# Slope method for a bulk substrate: two derivations

## What I want to show

A metal strip of half-width $b$ and length $l$ lies on an oxidised silicon wafer and carries a current at angular frequency $\omega$. It is heater and thermometer at once. I claim that the complex amplitude of the width-averaged temperature oscillation due to the substrate is

$$\Delta T=\frac{P}{\pi l k}\left[-\frac12\ln\frac{2\omega b^2}{\alpha}+\frac32-\gamma-\frac{i\pi}{4}\right],$$

where $k$ is the thermal conductivity of the substrate, $\alpha=k/C$ its diffusivity, $C$ its heat capacity per volume and $\gamma$ Euler's constant. The conductivity then follows from a slope:

$$k=\frac{P}{2\pi l\,\left|d\,\mathrm{Re}\,\Delta T/d\ln\omega\right|}.$$

The premises on lengths are $b\ll\lambda\ll L$ and $\lambda\ll l$, with $\lambda=\sqrt{\alpha/(2\omega)}$ and $L$ the wafer thickness.

## Conventions, and how the voltage reports the temperature

I write the current as $I_0\cos\omega t$. With strip resistance $R_0$ at the mean temperature, the Joule power is

$$I_0^2R_0\cos^2\omega t=P\,(1+\cos2\omega t),\qquad P=\tfrac12I_0^2R_0 .$$

So $P$ is both the mean power and the amplitude of its oscillation at $2\omega$. Oscillating quantities are real parts of a complex amplitude times $e^{2i\omega t}$. A lag therefore appears as a negative imaginary part.

The resistance follows the temperature averaged over the strip, with $\beta=(1/R)\,dR/dT$:

$$R(t)=R_0\left[1+\beta|\Delta T|\cos(2\omega t+\varphi)\right].$$

Multiplying by the current, I use

$$\cos\omega t\,\cos(2\omega t+\varphi)=\tfrac12\cos(3\omega t+\varphi)+\tfrac12\cos(\omega t+\varphi).$$

Half of the product is at $3\omega$. To first order in $\beta|\Delta T|$, with $V_\omega=I_0R_0$,

$$V_{3\omega}=\tfrac12V_\omega\,\beta\,\Delta T .$$

Both voltages are peak amplitudes here. The relation is unchanged if both are rms values, while $P$ is $V_\omega^2/(2R_0)$ for peak and $V_\omega^2/R_0$ for rms voltages. The part of $V_{3\omega}$ in phase with $\cos3\omega t$ gives $\mathrm{Re}\,\Delta T$.

What remains is a heat-conduction problem. I first solve it for the bare substrate and add the oxide later. The substrate fills $z>0$, nothing varies along the strip, the heat enters uniformly over $|x|<b$, and the rest of the surface is insulated.

## Route A: surface waves of temperature

### Solving for each wavenumber

With $\theta(x,z)e^{2i\omega t}$ the heat equation becomes

$$\frac{\partial^2\theta}{\partial x^2}+\frac{\partial^2\theta}{\partial z^2}=q^2\theta,\qquad q^2=\frac{2i\omega}{\alpha},\qquad q=\frac{e^{i\pi/4}}{\lambda}.$$

I choose the root with positive real part so that the temperature decays with depth. The source is even in $x$, so I expand in cosines:

$$\theta(x,z)=\int_0^\infty A(\eta)\cos(\eta x)\,e^{-sz}\,d\eta,\qquad s=\sqrt{\eta^2+q^2}.$$

At the surface, $-k\,\partial\theta/\partial z$ equals $P/(2bl)$ under the strip and zero elsewhere. Taking the cosine transform of this condition gives

$$k\,s\,A(\eta)=\frac2\pi\int_0^b\frac{P}{2bl}\cos(\eta x)\,dx=\frac{P}{\pi l}\,\frac{\sin\eta b}{\eta b}.$$

The average of $\cos\eta x$ over the strip supplies a second factor $\sin(\eta b)/(\eta b)$. With $u=\eta b$ and $\varepsilon=qb$,

$$\Delta T=\frac{P}{\pi lk}\,J(\varepsilon),\qquad J(\varepsilon)=\int_0^\infty\frac{\sin^2u}{u^2\sqrt{u^2+\varepsilon^2}}\,du .$$

### Extracting the logarithm

Setting $\varepsilon=0$ makes the integral diverge at small $u$, so I isolate that region by parts. Let $g(u)=\sin^2u/u^2$, so $g(0)=1$ and $g(\infty)=0$. The function $\mathrm{arsinh}(u/\varepsilon)$ has derivative $1/\sqrt{u^2+\varepsilon^2}$ and vanishes at $u=0$. Hence

$$J(\varepsilon)=-\int_0^\infty g'(u)\,\mathrm{arsinh}(u/\varepsilon)\,du .$$

For $u\gg|\varepsilon|$ the inverse hyperbolic sine tends to $\ln(2u/\varepsilon)$. The range $u\lesssim|\varepsilon|$ does not spoil the replacement, because $g'(u)$ is proportional to $u$ there. The difference of the two functions falls as $|\varepsilon/u|^2$ beyond that range, so the total error is of order $|\varepsilon|^2\ln(1/|\varepsilon|)$. Since $\int_0^\infty g'\,du=-1$,

$$J(\varepsilon)\to-\ln\varepsilon+\ln2-\int_0^\infty g'(u)\ln u\,du .$$

### The constant

I get the last integral as $M'(0)$ of

$$M(p)=\int_0^\infty u^p g'(u)\,du .$$

For $0<p<1$ one integration by parts gives

$$M(p)=-p\int_0^\infty u^{p-3}\sin^2u\,du,$$

and a second gives

$$\int_0^\infty u^{p-3}\sin^2u\,du=\frac1{2-p}\int_0^\infty u^{p-2}\sin2u\,du .$$

The boundary terms vanish in this range of $p$. The standard sine integral is

$$\int_0^\infty u^{m-1}\sin2u\,du=2^{-m}\,\Gamma(m)\sin\frac{\pi m}{2},\qquad -1<m<1,$$

with its limit $\pi/2$ understood at $m=0$. I put $m=p-1$ and use $\Gamma(p-1)=\Gamma(1+p)/[p(p-1)]$:

$$M(p)=-\frac{2^{1-p}\,\Gamma(1+p)\cos(\pi p/2)}{(1-p)(2-p)} .$$

The defining integral of $M$ is analytic around $p=0$, so this formula may be differentiated there. It gives $M(0)=-1$, as it must. The logarithmic derivative at zero is the sum of $-\ln2$ from the power, $-\gamma$ from the gamma function, and $1+\tfrac12$ from the denominator. Thus

$$M'(0)=-\left(\tfrac32-\gamma-\ln2\right).$$

The two terms $\ln2$ cancel:

$$J(\varepsilon)\to-\ln(qb)+\tfrac32-\gamma .$$

Finally, $qb=(b/\lambda)e^{i\pi/4}$, so

$$\ln(qb)=\tfrac12\ln\frac{2\omega b^2}{\alpha}+\frac{i\pi}4 .$$

This is the claimed bracket.

## Route B: heat pulses and pair distances

### One pulse, then a steady oscillation

Here I start from time and real space, without the surface transform. Let heat $Q$ per unit length be released at $t=0$ along a line on the insulated surface. In a full space the temperature is $Q\,e^{-r^2/4\alpha t}/(4\pi kt)$. By symmetry, half of the heat goes to each side, so confining all of it to one side doubles the temperature:

$$T(r,t)=\frac{Q}{2\pi kt}\,e^{-r^2/4\alpha t}.$$

As a check on the factor, I integrate the stored heat over half-circles:

$$\int_0^\infty C\,T\,\pi r\,dr=\frac{C\alpha Q}{k}=Q .$$

A line power per length $p_0e^{2i\omega t}$ is a sequence of such pulses. If $\tau$ is the age of a pulse, the response amplitude is

$$\theta(r)=\frac{p_0}{2\pi k}\int_0^\infty e^{-2i\omega\tau-r^2/4\alpha\tau}\,\frac{d\tau}{\tau}.$$

The standard integral for the modified Bessel function is

$$\int_0^\infty e^{-a\tau-c/\tau}\,\frac{d\tau}{\tau}=2K_0(2\sqrt{ac}),\qquad \mathrm{Re}\,a>0,\ c>0 .$$

I use it in the limit $a\to2i\omega$ from the right half-plane. This limit describes an oscillation that was switched on arbitrarily slowly. With $c=r^2/4\alpha$,

$$\theta(r)=\frac{p_0}{\pi k}K_0(qr).$$

### Averaging over the strip

An element $dx'$ of the strip carries the power per length $(P/l)\,dx'/(2b)$. The average over reading points $x$ and source points $x'$ is therefore

$$\Delta T=\frac{P}{\pi lk}\,\Big\langle K_0(q|x-x'|)\Big\rangle,$$

with both points uniformly distributed over the strip. The scaled distance $v=|x-x'|/b$ of two such points has density $1-v/2$ on $0<v<2$. So

$$\Delta T=\frac{P}{\pi lk}\int_0^2\left(1-\frac v2\right)K_0(qbv)\,dv .$$

For $b\ll\lambda$ all arguments are small, and $K_0(\zeta)\to-\ln(\zeta/2)-\gamma$. The average I need is elementary:

$$\int_0^2\left(1-\frac v2\right)\ln v\,dv=(2\ln2-2)-\left(\ln2-\tfrac12\right)=\ln2-\tfrac32 .$$

Inserting it,

$$\Delta T=\frac{P}{\pi lk}\left[-\ln(qb)+\ln2-\gamma-\ln2+\tfrac32\right],$$

which is the result of Route A. Here the $\tfrac32$ comes from the mean logarithmic distance between two points of the strip.

### What this route adds: the heat profile

Suppose the heat enters with some other normalised profile $w(x')$, fixed in frequency, and the reading has weight $v_r(x)$, also normalised. The same small-argument form gives

$$\Delta T=\frac{P}{\pi lk}\left[-\ln\frac q2-\gamma-\iint v_r(x)\,w(x')\ln|x-x'|\,dx\,dx'\right].$$

The double integral does not contain $\omega$. A change of profile moves the constant and leaves the slope alone.

A strip at uniform surface temperature is an example. Its profile is $w=1/(\pi\sqrt{b^2-x'^2})$. With $x=b\cos\chi$ and $x'=b\cos\phi$, I use

$$\ln|\cos\chi-\cos\phi|=-\ln2-2\sum_{n\ge1}\frac{\cos n\chi\cos n\phi}{n}.$$

Averaging over $\phi$ from 0 to $\pi$ leaves $-\ln2$, whatever $\chi$ is. The constant $\tfrac32-\gamma$ is thus replaced by $2\ln2-\gamma$. In numbers, 0.9228 becomes 0.8091.

## From the bracket to the conductivity

In the bracket, $\omega$ appears in the real part through $-\tfrac12\ln\omega$. Therefore

$$\frac{d\,\mathrm{Re}\,\Delta T}{d\ln\omega}=-\frac{P}{2\pi lk},$$

and solving for $k$ gives the slope formula. Neither $b$ nor $C$ enters it. In terms of the in-phase voltage,

$$k=\frac{P\,V_\omega\,\beta}{4\pi l\,\left|d\,\mathrm{Re}\,V_{3\omega}/d\ln\omega\right|}.$$

The imaginary part is $-P/(4lk)$, independent of frequency at this order. It gives a consistency check on the same data.

### The oxide

Let the oxide have thickness $d$ and conductivity $k_o$. I take the heat to cross it vertically and neglect storage in it. The flux $P/(2bl)$ then produces the drop

$$\Delta T_o=\frac{P\,d}{2bl\,k_o}.$$

This drop is real and independent of $\omega$. It adds to $\mathrm{Re}\,\Delta T$ and cancels from the slope, so $k$ remains the conductivity of the silicon.

### The leading correction from finite width

I carry $K_0$ one order further:

$$K_0(\zeta)=-\Lambda+\frac{\zeta^2}{4}(1-\Lambda)+\dots,\qquad \Lambda=\ln\frac\zeta2+\gamma .$$

Here $\zeta^2=i\delta^2v^2$ with $\delta=b/\lambda$, and $\Lambda$ has imaginary part $\pi/4$. The real part of the second term is $\pi\delta^2v^2/16$. The mean of $v^2$ is $2/3$, so the real bracket gains $\pi\delta^2/24$. As $\delta^2$ is proportional to $\omega$, the slope of the bracket becomes $-\tfrac12+\pi\delta^2/24$. To this order the slope formula overestimates $k$ by the fraction $\pi\delta^2/12$.

For two frequencies $f_1<f_2$ the same expansion gives

$$\frac{k_{\rm slope}}{k}-1\simeq\frac{\pi(\delta_2^2-\delta_1^2)}{12\ln(f_2/f_1)} .$$

### The leading correction from finite thickness

For an insulated back face I reflect the source in both faces. Its images lie at depths $\pm2nL$, and with $b\ll L$ the bracket gains

$$2\sum_{n\ge1}K_0(2nqL).$$

For a back face held at constant temperature, the terms acquire the signs $(-1)^n$. At large argument each term decays as $\exp(-\sqrt2\,nL/\lambda)$, apart from a slower prefactor. This is where the premise $\lambda\ll L$ enters.

## A worked check for a silicon wafer

I take a model wafer at 300 K with $k$ = 130 W/(m K). This is the compiled silicon value listed by the Ioffe Institute without a temperature; using it at 300 K is a choice of the model. The assumed heat capacity is $C$ = 1.6 J/(cm³ K), the assumed oxide conductivity is $k_o$ = 1 W/(m K), and the assumed resistance coefficient is $\beta$ = 0.003 per K.

The geometry is $b$ = 5 µm, $l$ = 2 mm, $L$ = 500 µm and $d$ = 200 nm. The drive has peak values 100 mA and 2 V, so $P$ = 0.100 W.

I compute the synthetic temperatures from the full distance integral of Route B, before any small-argument step, and add the oxide drop of 1 K.

| Quantity | First frequency | Second frequency |
|---|---:|---:|
| $f=\omega/2\pi$ (Hz) | 1000 | 4000 |
| $\lambda$ (µm) | 80.4 | 40.2 |
| $b/\lambda$ | 0.0622 | 0.124 |
| $\mathrm{Re}\,\Delta T$ with oxide (K) | 1.4531 | 1.3684 |
| $\mathrm{Re}\,V_{3\omega}$ (mV) | 4.3593 | 4.1053 |

The slope formula applied to the two temperatures returns

$k_{\rm slope}$ = 130.28 W/(m K).

This exceeds the input by 0.22 percent. The two-frequency correction derived above predicts 0.22 percent. At the lower frequency the first pair of thickness images would change the bracket by 1.1 × 10⁻⁴ in magnitude, which is below one thousandth. These are results of the model and do not constitute a measurement of silicon.

The full distance integral and the logarithmic formula are compared here through $\mathrm{Re}\,\Delta T$ of the bare substrate as a function of frequency, with $b$ = 5 µm, $l$ = 2 mm, $P$ = 0.100 W, $k$ = 130 W/(m K) and $C$ = 1.6 J/(cm³ K) held fixed. At low frequency the two coincide on the straight line whose slope gives $k$. Towards the marked frequency of 2.59 × 10⁵ Hz, where $b=\lambda$, the full result flattens and rises above the line, and beyond it the gap keeps growing.

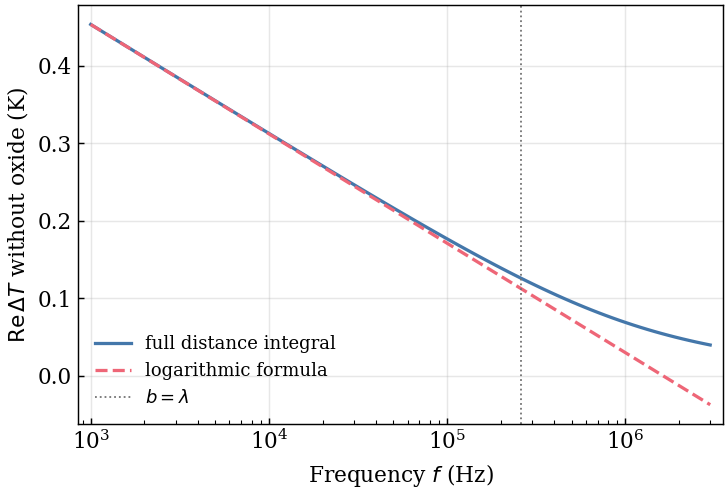

## What each route assumes

**Both routes** use linear, isotropic heat conduction with constant $k$ and $C$. They take a strip without heat capacity, no heat loss from the surface, and no variation along $l$. The voltage relation needs $\beta|\Delta T|\ll1$. The bulk formula needs $b\ll\lambda\ll L$. The oxide extension adds vertical conduction without storage.

**Route A** assumes a substrate that is uniform along $x$, so that each surface wavenumber can be solved separately. It builds in uniform heating and a uniform average through the two factors $\sin(\eta b)/(\eta b)$. Its limit rests on the integration by parts and on the analytic continuation of $M(p)$ to $p=0$.

**Route B** assumes that the pulse responses add, that the insulated surface can be replaced by a symmetric full space, and that the oscillation has been switched on slowly. Uniform heating and reading fix its constant $\tfrac32-\gamma$. The slope needs less: the two profiles must be normalised, independent of frequency and confined to the strip, with a finite mean logarithmic distance.